# Appendix: Coupled surface plasmons of a conducting film between equal dielectrics

## A.1 Premises and conventions

A conducting film of thickness $t$ fills the region $|z|<a$, with $a=t/2$. The same dielectric fills the half-spaces $z>a$ and $z<-a$. We seek the charge oscillations that this system sustains without external charges and whose fields decay away from the film. The derivation rests on five premises, which define the range of validity of the result.

1. **Geometry.** The film is unbounded in $x$ and $y$, and its faces are plane and abrupt. All three regions are homogeneous, isotropic and non-magnetic.
2. **Film.** The film contains free electrons of number density $n$, mass $m$ and charge $-e$, confined to it and neutralised by a rigid, unpolarisable positive background. The electrons are driven by the macroscopic electric field, with no collisions and no pressure force. Their response is therefore lossless and local.
3. **Dielectric.** The surrounding medium carries no free charge. Its relative permittivity $\varepsilon_d$ is real, positive and independent of frequency.
4. **Small amplitude.** The equations are kept to first order in the fields and in the electron displacement.
5. **No retardation.** The speed of light $c$ is taken as infinite, so that the electric field is the gradient of a potential, $\mathbf E=-\nabla\phi$. Section A.7 lifts this premise and derives the first correction.

SI units are used. Time is written $\tau$, since $t$ denotes the thickness. The equations are linear and are unchanged by translations in time and in the plane of the film, so each frequency and each in-plane wavevector can be treated separately. We choose the $x$ axis along that wavevector, call its magnitude $q>0$, and write

$$
\phi(x,z,\tau)=\operatorname{Re}\left[f(z)\,e^{i(qx-\omega\tau)}\right],\qquad \omega\neq0 . \tag{A1}
$$

Every other field is represented by its complex amplitude with the same exponential factor. The amplitudes of the electric field are then $E_x=-iqf$, $E_y=0$ and $E_z=-f'$, where a prime denotes $d/dz$. We use the dimensionless variable

$$
u=qa=\frac{qt}{2}. \tag{A2}
$$

The words *even* and *odd* refer to the parity of the potential under the reflection $z\to-z$.

## A.2 Permittivity of the film

Let $\boldsymbol\xi$ be the displacement of the electrons from equilibrium. By premises 2 and 4, Newton's law reads $m\,\partial^2\boldsymbol\xi/\partial\tau^2=-e\mathbf E$. With the time dependence of (A1), each time derivative becomes a factor $-i\omega$, so

$$
-m\omega^2\boldsymbol\xi=-e\mathbf E,\qquad \boldsymbol\xi=\frac{e\,\mathbf E}{m\omega^2}. \tag{A3}
$$

Displacing the electrons against the fixed background produces a dipole moment per unit volume

$$
\mathbf P=-ne\,\boldsymbol\xi=-\varepsilon_0\frac{\omega_p^2}{\omega^2}\,\mathbf E,\qquad \omega_p^2=\frac{ne^2}{\varepsilon_0m}, \tag{A4}
$$

which defines the plasma frequency $\omega_p$. The background adds no polarisation. The electric displacement in the film is thus $\mathbf D=\varepsilon_0\mathbf E+\mathbf P=\varepsilon_0\varepsilon\mathbf E$, with

$$
\varepsilon(\omega)=1-\frac{\omega_p^2}{\omega^2}. \tag{A5}
$$

In this description all the charge of the displaced electrons, including the charge that accumulates on the faces, is contained in $\mathbf P$. With no external charge, Gauss's law therefore takes the form $\nabla\cdot\mathbf D=0$ throughout space, the faces included.

## A.3 Potential and boundary conditions

Two conditions hold at each face. First, the tangential field $E_x=-iqf$ is continuous because $\mathbf E$ has no curl. Since $q\neq0$, this makes $f$ continuous. Second, Gauss's law applied to a flat box that straddles the face makes $D_z$ continuous. The product of the local permittivity and $f'$ is therefore the same on both sides.

In the dielectric, $\nabla\cdot\mathbf D=0$ and $\varepsilon_d\neq0$ give Laplace's equation. For the form (A1) it reads

$$
f''-q^2f=0, \tag{A6}
$$

with solutions $e^{qz}$ and $e^{-qz}$. Decay away from the film selects $e^{-qz}$ above it and $e^{qz}$ below it.

In the film, Gauss's law gives $\varepsilon(\omega)\,(f''-q^2f)=0$, which can be met in two ways. One is $\varepsilon=0$, that is, $\omega=\omega_p$. Then $\mathbf D$ vanishes in the film, and continuity of $D_z$ makes $f'$ vanish just outside each face. A decaying exponential with zero slope is zero, so there is no field in the dielectric, and any $f$ in the film that vanishes at both faces is a solution. These oscillations are the volume plasmons of the film.

The other way, which we follow from here on, is $\varepsilon\neq0$. Equation (A6) then holds in the film as well. It implies $\nabla\cdot\mathbf E=0$ there, so the interior stays neutral and the oscillating charge resides on the faces. These oscillations are the surface plasmons. The general decaying solution is

$$
f(z)=\begin{cases}
A_1\,e^{-q(z-a)}, & z>a,\\
B\cosh qz+C\sinh qz, & |z|<a,\\
A_2\,e^{q(z+a)}, & z<-a,
\end{cases} \tag{A7}
$$

with four constants $A_1$, $A_2$, $B$ and $C$. Continuity of $f$ at $z=a$ and at $z=-a$ gives

$$
A_1=B\cosh u+C\sinh u,\qquad A_2=B\cosh u-C\sinh u. \tag{A8}
$$

Continuity of $D_z$ at the same two faces gives, after a common factor $q$ is cancelled,

$$
\begin{aligned}
-\varepsilon_dA_1&=\varepsilon\,(B\sinh u+C\cosh u),\\
\varepsilon_dA_2&=\varepsilon\,(-B\sinh u+C\cosh u).
\end{aligned} \tag{A9}
$$

## A.4 The two mode frequencies

Inserting (A8) into (A9) eliminates $A_1$ and $A_2$. Collecting the terms in $B$ and in $C$ leaves

$$
\begin{aligned}
(\varepsilon\sinh u+\varepsilon_d\cosh u)\,B+(\varepsilon\cosh u+\varepsilon_d\sinh u)\,C&=0,\\
(\varepsilon\sinh u+\varepsilon_d\cosh u)\,B-(\varepsilon\cosh u+\varepsilon_d\sinh u)\,C&=0.
\end{aligned} \tag{A10}
$$

The same two brackets appear in both equations because the two dielectrics are equal. A nonzero solution requires the determinant to vanish:

$$
-2\,(\varepsilon\sinh u+\varepsilon_d\cosh u)(\varepsilon\cosh u+\varepsilon_d\sinh u)=0. \tag{A11}
$$

The first bracket vanishes at $\varepsilon=-\varepsilon_d\coth u$ and the second at $\varepsilon=-\varepsilon_d\tanh u$. They cannot vanish together, since $\tanh u<1<\coth u$ for every finite $u>0$. When the first vanishes, (A10) forces $C=0$ and leaves $B$ free. When the second vanishes, it forces $B=0$ and leaves $C$ free. Each solution therefore has a definite parity:

$$
\begin{aligned}
\text{even }(C=0):\quad &\varepsilon(\omega)=-\varepsilon_d\coth u,\\
\text{odd }(B=0):\quad &\varepsilon(\omega)=-\varepsilon_d\tanh u.
\end{aligned} \tag{A12}
$$

Both conditions require a negative permittivity of the film. With (A5), the even condition becomes $\omega_p^2/\omega^2=1+\varepsilon_d\coth u$, and the odd condition becomes $\omega_p^2/\omega^2=1+\varepsilon_d\tanh u$. We call the even frequency $\omega_-$ and the odd frequency $\omega_+$. Inverting and restoring $u=qt/2$ gives the result:

$$
\boxed{\;\omega_-^2=\frac{\omega_p^2}{1+\varepsilon_d\coth(qt/2)},\qquad
\omega_+^2=\frac{\omega_p^2}{1+\varepsilon_d\tanh(qt/2)}\;} \tag{A13}
$$

Both right-hand sides are real and positive, so the modes are undamped, and we take the positive roots. Since (A7) is the general solution, there are two surface modes for each wavevector and no others. Their frequencies depend on $q$ and $t$ through the product $qt$.

## A.5 Fields, charges and energy

### Potential profiles

Let $\phi_0$, chosen real, be the amplitude of the potential on the upper face. Equations (A7) and (A8) give, inside the film,

$$
f_-(z)=\phi_0\frac{\cosh qz}{\cosh u},\qquad f_+(z)=\phi_0\frac{\sinh qz}{\sinh u}. \tag{A14}
$$

Outside it they give

$$
f_-(z)=\phi_0\,e^{-q(|z|-a)},\qquad f_+(z)=\operatorname{sgn}(z)\,\phi_0\,e^{-q(|z|-a)}. \tag{A15}
$$

Both modes decay into the dielectric over the length $1/q$. Inside the film the even mode has $|E_z/E_x|=|\tanh qz|$, and the odd mode has $|E_x/E_z|=|\tanh qz|$. Each ratio is at most $\tanh u$. By (A3) the electrons move along the field, so as $qt\to0$ they move parallel to the film in the even mode and across it in the odd mode.

### Surface charges

The charge per unit area that the displaced electrons leave on a face is the component of $\mathbf P$ along the outward normal. From (A4) and $E_z=-f'$, the charges on the upper and lower faces are

$$
\sigma_1=\varepsilon_0\frac{\omega_p^2}{\omega^2}f'(a),\qquad
\sigma_2=-\varepsilon_0\frac{\omega_p^2}{\omega^2}f'(-a), \tag{A16}
$$

with the derivatives taken inside the film. The profiles (A14) have $f_-'(\pm a)=\pm q\phi_0\tanh u$ and $f_+'(\pm a)=q\phi_0\coth u$. Substituting these and (A13) gives

$$
\begin{aligned}
\text{even:}\quad &\sigma_1=\sigma_2=\varepsilon_0q\phi_0\,(\varepsilon_d+\tanh u),\\
\text{odd:}\quad &\sigma_1=-\sigma_2=\varepsilon_0q\phi_0\,(\varepsilon_d+\coth u).
\end{aligned} \tag{A17}
$$

At a given $x$, the two faces thus carry equal charges in the even mode and opposite charges in the odd mode.

### Energy balance

The profiles (A14) and (A15) are fixed by Laplace's equation, parity and continuity of $f$, without reference to the frequency. They therefore allow a second derivation of (A13), from the equality of the mean kinetic and mean potential energies in a normal mode of a harmonic system.

The squared field amplitude is $|\mathbf E|^2=f'^2+q^2f^2$. Let $J_{\rm in}$ be its integral over $z$ across the film, and $J_{\rm out}$ its integral over both half-spaces. Outside the film, both modes have $|\mathbf E|^2=2q^2\phi_0^2e^{-2q(|z|-a)}$, and each half-space contributes $q\phi_0^2$. Inside, we use $\cosh^2qz+\sinh^2qz=\cosh2qz$, whose integral across the film is $\sinh(2u)/q=2\sinh u\cosh u/q$. Hence

$$
J_{\rm out}=2q\phi_0^2,\qquad
J_{\rm in}=\begin{cases}2q\phi_0^2\tanh u, & \text{even},\\ 2q\phi_0^2\coth u, & \text{odd}.\end{cases} \tag{A18}
$$

The time average of the square of a harmonic quantity is half its squared amplitude. The electron velocity has the amplitude $-i\omega\boldsymbol\xi$, so by (A3) the mean kinetic energy per unit area is

$$
K=\frac14nm\omega^2\int_{-a}^{a}|\boldsymbol\xi|^2\,dz=\frac{\varepsilon_0}{4}\frac{\omega_p^2}{\omega^2}J_{\rm in}. \tag{A19}
$$

The potential energy is the electrostatic energy. In the film it is evaluated with the permittivity of the unpolarisable background, which is unity, because the electrons are already counted in $K$. Its mean per unit area is

$$
U=\frac{\varepsilon_0}{4}\left(J_{\rm in}+\varepsilon_dJ_{\rm out}\right). \tag{A20}
$$

Setting $K=U$ gives

$$
\frac{\omega^2}{\omega_p^2}=\frac{J_{\rm in}}{J_{\rm in}+\varepsilon_dJ_{\rm out}}. \tag{A21}
$$

By (A18), the ratio $J_{\rm out}/J_{\rm in}$ equals $\coth u$ for the even mode and $\tanh u$ for the odd mode, so (A21) reproduces (A13). It also shows that $\omega^2/\omega_p^2$ is the fraction of the electrostatic energy that lies inside the film. The even mode has the smaller fraction and hence the lower frequency.

## A.6 Shape and limits of the branches

### Ordering and slopes

Define

$$
\omega_s=\frac{\omega_p}{\sqrt{1+\varepsilon_d}}. \tag{A22}
$$

This is the frequency at which $\varepsilon=-\varepsilon_d$. It is the surface-plasmon frequency of a single interface: a potential that decays as $e^{-q|z|}$ on both sides of an isolated face at $z=0$ has opposite slopes there, so continuity of $D_z$ requires $\varepsilon+\varepsilon_d=0$. The inequalities $0<\tanh u<1<\coth u$, applied to (A13), give

$$
0<\omega_-<\omega_s<\omega_+<\omega_p. \tag{A23}
$$

Differentiating (A13), with $d\coth u/du=-1/\sinh^2u$, $d\tanh u/du=1/\cosh^2u$ and $du/dq=t/2$, gives the group velocities

$$
\frac{d\omega_-}{dq}=\frac{\varepsilon_d\,t\,\omega_-^3}{4\omega_p^2\sinh^2u},\qquad
\frac{d\omega_+}{dq}=-\frac{\varepsilon_d\,t\,\omega_+^3}{4\omega_p^2\cosh^2u}. \tag{A24}
$$

The even branch rises with $q$ and the odd branch falls, so their separation decreases monotonically.

### Thick film

Let $s=e^{-qt}$, the factor by which a potential $e^{-q|z|}$ decays over one film thickness. Then $\tanh u=(1-s)/(1+s)$ and $\coth u=(1+s)/(1-s)$, and (A13) becomes

$$
\omega_\pm^2=\omega_p^2\,\frac{1\pm s}{(1+\varepsilon_d)\pm(1-\varepsilon_d)\,s}. \tag{A25}
$$

For $\varepsilon_d=1$ this reduces to $\omega_\pm^2=\tfrac12\omega_p^2(1\pm e^{-qt})$. For any $\varepsilon_d$, the limit $qt\to\infty$ sends $s$ to zero, and **both branches tend to** $\omega_s=\omega_p/\sqrt{1+\varepsilon_d}$.

To first order in $s$, the ratio $\omega_\pm^2/\omega_s^2$ is $1\pm s\mp s(1-\varepsilon_d)/(1+\varepsilon_d)$, which equals $1\pm2\varepsilon_ds/(1+\varepsilon_d)$. Taking the square root halves the correction:

$$
\omega_\pm=\omega_s\left[1\pm\frac{\varepsilon_d}{1+\varepsilon_d}\,e^{-qt}+O(e^{-2qt})\right]. \tag{A26}
$$

The two branches in (A25) are exchanged by $s\to-s$, so even powers of $s$ cancel in their difference:

$$
\omega_+-\omega_-=\frac{2\varepsilon_d}{1+\varepsilon_d}\,\omega_s\,e^{-qt}\left[1+O(e^{-2qt})\right]. \tag{A27}
$$

The two faces thus decouple exponentially once the thickness exceeds the decay length $1/q$.

### Thin film

For $qt\to0$ at fixed $\varepsilon_d$ we use $\tanh u=u+O(u^3)$. Writing the even branch as $\omega_-^2=\omega_p^2\tanh u/(\varepsilon_d+\tanh u)$ gives, to leading order,

$$
\omega_-^2\simeq\frac{\omega_p^2\,qt}{2\varepsilon_d}=\frac{n_se^2q}{2\varepsilon_0\varepsilon_dm},\qquad n_s=nt. \tag{A28}
$$

The frequency varies as $\sqrt q$, and the film enters through its number of electrons per unit area, $n_s$. The odd branch becomes

$$
\omega_+^2=\omega_p^2\left[1-\frac{\varepsilon_d\,qt}{2}+O(q^2t^2)\right]. \tag{A29}
$$

It approaches $\omega_p$, which by (A21) means that its electrostatic energy becomes confined between the oppositely charged faces.

## A.7 The small parameter behind the nonretarded limit

We now drop premise 5, keep the other four, and consider $0<\omega<\omega_p$. The modes found above have their electric field in the $xz$ plane, so we take a magnetic field along $y$, with amplitude $H(z)$. In a region of relative permittivity $\varepsilon_j$, the Ampère–Maxwell law $\nabla\times\mathbf H=-i\omega\varepsilon_0\varepsilon_j\mathbf E$ gives

$$
E_x=\frac{H'}{i\omega\varepsilon_0\varepsilon_j},\qquad E_z=-\frac{qH}{\omega\varepsilon_0\varepsilon_j}. \tag{A30}
$$

The $y$ component of Faraday's law is $E_x'-iqE_z=i\omega\mu_0H$. Inserting (A30) turns it into $H''=\kappa_j^2H$, with $\kappa_j^2=q^2-\varepsilon_j\omega^2/c^2$. We introduce

$$
w=\frac{\omega^2}{\omega_p^2},\qquad b=\left(\frac{\omega_p}{cq}\right)^2. \tag{A31}
$$

The decay constants in the film and in the dielectric are then

$$
\kappa_m=q\sqrt{1+b(1-w)},\qquad \kappa_d=q\sqrt{1-\varepsilon_dbw}. \tag{A32}
$$

A field that decays away from the film requires a real, positive $\kappa_d$, that is, $\omega<cq/\sqrt{\varepsilon_d}$.

In the even mode $E_x$ is even, so by (A30) $H$ is odd, and $H\propto\sinh\kappa_mz$ in the film. In the odd mode $H\propto\cosh\kappa_mz$. Above the film, $H\propto e^{-\kappa_dz}$ in both cases. The tangential fields $H$ and $E_x$ are continuous, and hence so is $H'/(\varepsilon_jH)$. With the notation $T_-=\coth$ and $T_+=\tanh$, this condition at $z=a$ reads $\kappa_mT_\pm(\kappa_ma)/\varepsilon=-\kappa_d/\varepsilon_d$. The condition at $z=-a$ is the same by symmetry. Using $\varepsilon=1-1/w$, we obtain

$$
\frac1w=1+\varepsilon_d\,\frac{\kappa_m}{\kappa_d}\,T_\pm\!\left(\frac{\kappa_mt}{2}\right). \tag{A33}
$$

As $b\to0$ at fixed $qt$ and $\varepsilon_d$, both decay constants tend to $q$, and (A33) becomes (A13). Premise 5 is therefore the limit $q\gg\omega_p/c$.

To find the first correction, expand (A32) to first order in $b$. This gives $\kappa_m/q\simeq1+b(1-w)/2$ and $q/\kappa_d\simeq1+\varepsilon_dbw/2$. The change of $T_\pm$ follows from its logarithmic derivative, $d\ln T_\pm/d\ln u=\pm2u/\sinh2u=\pm qt/\sinh qt$. Multiplying the three factors gives

$$
\frac1w=1+\varepsilon_dT_\pm(u)\left\{1+\frac b2\left[(1-w)\left(1\pm\frac{qt}{\sinh qt}\right)+\varepsilon_dw\right]\right\}+O(b^2). \tag{A34}
$$

Now put $w=w_\pm+\delta w$, where $w_\pm=\omega_\pm^2/\omega_p^2$ is the value from (A13). The left side changes by $-\delta w/w_\pm^2$. On the right, $\varepsilon_dT_\pm(u)=(1-w_\pm)/w_\pm$, and $w$ may be replaced by $w_\pm$ in the term that already contains $b$. Since $\delta\omega/\omega=\delta w/(2w)$, the relative shift is

$$
\frac{\delta\omega_\pm}{\omega_\pm}=-\frac b4\,(1-w_\pm)\left[(1-w_\pm)\left(1\pm\frac{qt}{\sinh qt}\right)+\varepsilon_dw_\pm\right]+O(b^2). \tag{A35}
$$

The square bracket is positive, because $0<w_\pm<1$ and $qt<\sinh qt$. To first order in $b$, retardation thus lowers both frequencies.

## A.8 Numerical illustration

Consider an aluminium layer of thickness 10 nm embedded in SiO₂. We represent the layer by a free-electron film with an assumed plasma energy $\hbar\omega_p$ of 15 eV, and the oxide by a dielectric with an assumed constant permittivity $\varepsilon_d$ of 2. The numbers below belong to this model and are not measured properties of either material.

Equation (A22) puts the common thick-film limit $\hbar\omega_s$ at 8.660 eV. The wavevector $\omega_p/c$ that sets the scale of retardation is 0.0760 nm⁻¹. The table lists the two mode energies and their splitting from (A13) at four wavevectors. Its last two columns give the corresponding roots of the retarded equation (A33).

| $q$ (nm⁻¹) | $qt$ | $\hbar\omega_-$ (eV) | $\hbar\omega_+$ (eV) | Splitting (eV) | Even, retarded (eV) | Odd, retarded (eV) |
|---|---|---|---|---|---|---|
| 0.1 | 1.0 | 6.498 | 10.813 | 4.315 | 6.129 | 9.245 |
| 0.2 | 2.0 | 7.877 | 9.443 | 1.566 | 7.698 | 9.090 |
| 0.3 | 3.0 | 8.373 | 8.948 | 0.575 | 8.271 | 8.806 |
| 0.5 | 5.0 | 8.621 | 8.699 | 0.078 | 8.579 | 8.653 |

The nonretarded energies lie on either side of $\hbar\omega_s$, as (A23) requires, and close in on it as $q$ grows. In the last row the thick-film formula (A27) gives a splitting of 0.0778 eV, against 0.0778 eV from (A13).

Retardation lowers both energies in every row, by a fraction that decreases from row to row. In the first row it lowers the even mode by 5.7 % and the odd mode by 15 %. In the last row the reductions are 0.50 % and 0.53 %, for which the first-order formula (A35) gives 0.50 % and 0.53 %. The odd branch of (A13) meets the line $\omega=cq/\sqrt{\varepsilon_d}$ at a wavevector of 0.081 nm⁻¹, below the tabulated range. At smaller wavevectors its frequency violates the condition for a decaying field.

The wavevector $q$ is varied continuously in the figure, which compares the mode energies from (A13) with the roots of (A33) for $t$ = 10 nm, $\hbar\omega_p$ = 15 eV and $\varepsilon_d$ = 2. At large $q$ the two descriptions merge and both branches approach $\hbar\omega_s$. Below the marked wavevector of 0.081 nm⁻¹, the nonretarded odd branch keeps rising towards $\hbar\omega_p$ as $q$ decreases, whereas the retarded one falls towards zero, as the condition $\omega<cq/\sqrt{\varepsilon_d}$ requires.

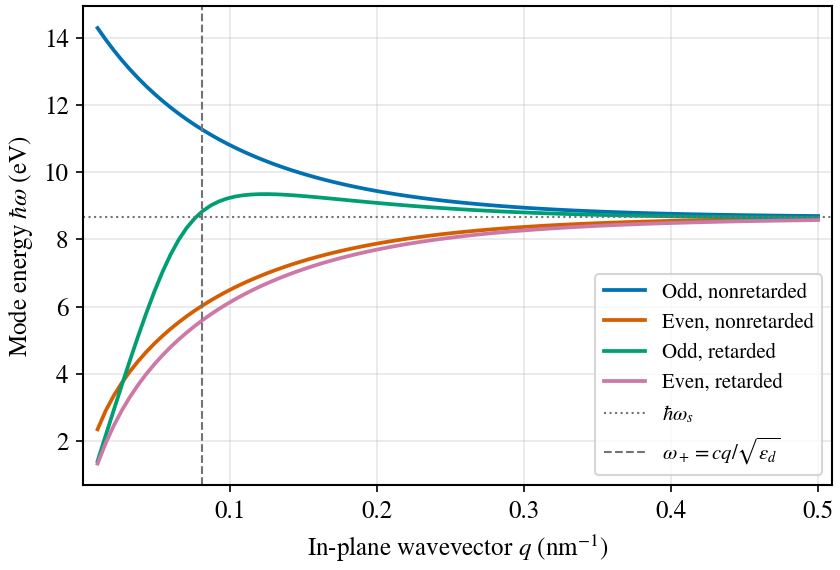

At the wavevector of the second row, the nonretarded fields decay into the dielectric over 5.0 nm. By (A21), the film holds 27.6 % of the electrostatic energy in the even mode and 39.6 % in the odd mode.

Finally, let an electron with a kinetic energy of 200 keV cross the film at normal incidence and create one quantum of either mode at this wavevector. By conservation of energy and of in-plane momentum, it loses the energy $\hbar\omega_\pm$ and acquires a transverse momentum of magnitude $\hbar q$. It leaves at an angle $\theta$ given by $\sin\theta=\hbar q/p$. Here $p=\sqrt{E_f(E_f+2m_ec^2)}/c$ is its final momentum, $E_f$ its final kinetic energy and $m_e$ its rest mass. The angles for the two modes agree to better than one part in a thousand. In the nonretarded model, the two coupled plasmons therefore correspond to energy losses of 7.88 eV and 9.44 eV at a scattering angle of 8.0 × 10⁻⁵ rad.